First-order conformal solution theory (Longuet-Higgins) in a chain of square wells

General statement

Take a large number N of classical molecules in d dimensions, with mole fractions x₁ and x₂, at temperature T, pressure p and volume V; k is Boltzmann's constant. The energy is a sum of conformal pair potentials, meaning scaled copies of one reference potential u₀:

u_ij(r) = f_ij u₀(r/g_ij),  h_ij = (g_ij)^d.

For a pure fluid, rescaling the configuration integral gives the residual (non-ideal) Helmholtz energy as f A₀,res(T/f, V/h). At f = h = 1 its f-derivative is U₀, the configurational energy of the reference, and its h-derivative is the reference value of pV − NkT. Species labels are randomly distributed in the reference, so ij pairs carry the share x_i x_j of each derivative. To first order,

A = A₀ + Σ_ij x_i x_j [(f_ij − 1)U₀ + (h_ij − 1)(pV − NkT)],  (1)

where A₀ includes the ideal mixing term NkT Σ_i x_i ln x_i.

A first-order change of A at fixed T and V equals that of the Gibbs energy G at fixed T and p. Subtracting the pure components at the same T and p, and ideal mixing, leaves the excess Gibbs energy

Gᴱ = x₁x₂ [(2f₁₂ − f₁₁ − f₂₂)U₀ + (2h₁₂ − h₁₁ − h₂₂)(pV − NkT)].  (2)

The Lorentz-Berthelot rules, f₁₂ = √(f₁₁f₂₂) and g₁₂ = (g₁₁ + g₂₂)/2, make f₁₂ and h₁₂ arithmetic means to first order, so Gᴱ vanishes at that order.

The model: one gap

Put the molecules on a line, so that d = 1, V is a length and p a force. Assume a hard core of diameter σ_ij = h_ij σ₀ and a well of depth ε_ij = f_ij ε₀ reaching to 3σ_ij/2. Require 3σ_max < 4σ_min, which puts second neighbours out of range.

At fixed p and a fixed sequence of species, the centre-to-centre gaps r are independent. With a = ε₀/kT and b = pσ₀/kT, each has the weight

∫₀^∞ exp[−(u(r) + pr)/kT] dr = (kT/p) exp(−γ/kT),

γ(f, h) = kT {bh − ln[exp(af)(1 − exp(−bh/2)) + exp(−bh/2)]}.  (3)

Write q = exp(−b/2) and D = eᵃ(1 − q) + q. Averaging u and r with the reference weight gives

U₀/N = −ε₀ eᵃ(1 − q)/D,
(pV − NkT)/N = kT b [1 − q(eᵃ − 1)/(2D)].  (4)

Differentiating (3) at f = h = 1 yields the same two expressions:

∂γ/∂f = U₀/N,  ∂γ/∂h = (pV − NkT)/N.  (5)

The model: the mixture

Let γ_ij = γ(f_ij, h_ij) and Δ = 2γ₁₂ − γ₁₁ − γ₂₂. If each species forms Ny unbroken runs, there are 2Ny unlike gaps and N(x_i − y) gaps of type ii. The γ values then sum to N(x₁γ₁₁ + x₂γ₂₂ + yΔ).

For large N the number of such sequences is the product of binomial coefficients C(Nx₁, Ny) C(Nx₂, Ny), and the largest term of the partition sum fixes G. By Stirling's formula, Gᴱ/NkT is the minimum over y of

yΔ/kT + Σ_i [(x_i − y) ln(x_i − y) − 2x_i ln x_i] + 2y ln y.

The minimum lies at (x₁ − y)(x₂ − y) = y² exp(Δ/kT), which gives

y = 2x₁x₂ / {1 + √[1 + 4x₁x₂(exp(Δ/kT) − 1)]},

Gᴱ = NkT Σ_i x_i ln[(x_i − y)/x_i²].  (6)

For equal mole fractions this is Gᴱ = NkT ln{2/[1 + exp(−Δ/2kT)]}.

Comparison with the general statement

Expanding (6) in Δ gives

Gᴱ/N = x₁x₂Δ − (x₁x₂Δ)²/(2kT) + …

By (5), to first order,

NΔ = (2f₁₂ − f₁₁ − f₂₂)U₀ + (2h₁₂ − h₁₁ − h₂₂)(pV − NkT),

so the leading term is (2). Restoring the pure-component terms gives a total first-order change N Σ_ij x_i x_j [γ_ij − γ(1, 1)], which is (1). Equation (2) thus drops two things: the curvature of γ in f and h, and the Δ² term that comes from y departing from its random value x₁x₂.

Numbers for nitrogen plus oxygen

Let species 1 and 2 stand for nitrogen and oxygen at 84 K, with x₁ = x₂ = 1/2. Assume ε₁₁/k = 100 K, ε₂₂/k = 120 K, σ₁₁ = 0.36 nm, σ₂₂ = 0.34 nm and b = 1.5. The results belong to this model, not to the real liquid.

Take the arithmetic means as reference: ε₀/k = 110 K and σ₀ = 0.35 nm, so that p = 4.97 × 10⁻¹² N. Per mole, (4) gives U₀ = −737 J/mol and pV − NkT = 772 J/mol.

With an assumed ξ = 0.02, consider three cases:

I: the Lorentz-Berthelot rules.
II: as I, with ε₁₂ multiplied by 1 − ξ.
III: as I, with σ₁₂ multiplied by 1 + ξ.

To approach the reference, multiply ξ and every f_ii − 1 and h_ii − 1 by a factor t.

Case | t | Gᴱ from (6), J/mol | Gᴱ from (2), J/mol
I | 1 | 1.581 | 1.525
I | 1/10 | 0.01581 | 0.01522
II | 1 | 8.835 | 8.860
II | 1/10 | 0.7518 | 0.7518
III | 1 | 9.279 | 9.244
III | 1/10 | 0.7876 | 0.7871

In cases II and III, Gᴱ has a positive term linear in t, and the ratio of (6) to (2) tends to 1 as t → 0.

In case I, a tenfold smaller t lowers Gᴱ about a hundredfold, because the linear term vanishes. With δf = f₂₂ − f₁₁, δh = h₂₂ − h₁₁ and letter subscripts on γ for derivatives at the reference, the second-order result is

Δ = −(1/4)[(U₀/N)δf² + γ_ff δf² + 2γ_fh δf δh + γ_hh δh²].

Inserting the geometric mean into (2) captures the first of these four terms and misses the other three. The ratio of (6) to (2) in case I therefore tends to 1.04 instead of 1: under the Lorentz-Berthelot rules, the value left in (2) is an incomplete second-order term.

The plot below shows the ratio of (6) to (2) against t for the three cases, with x₁ = x₂ = 1/2, T = 84 K, b = 1.5 and ξ = 0.02 before scaling by t. As t decreases, the curves for cases II and III close in on 1, while the curve for case I levels off at 1.04, however near the mixture comes to the reference.

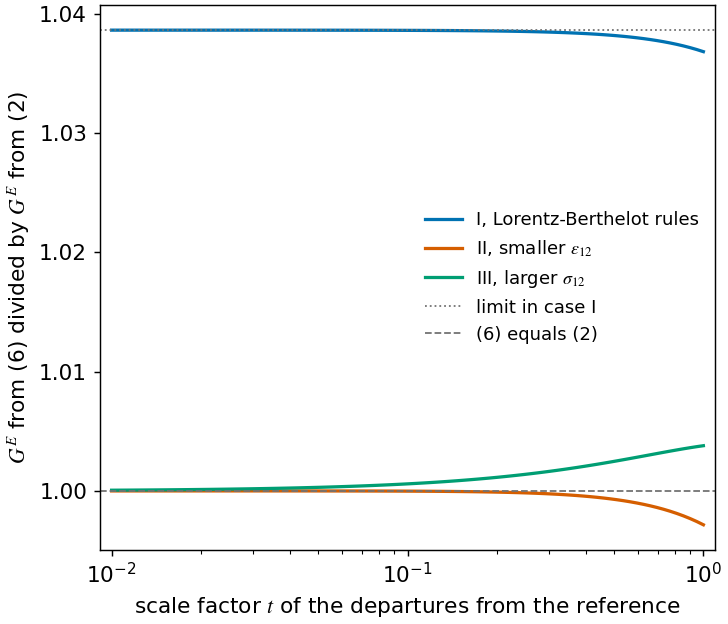

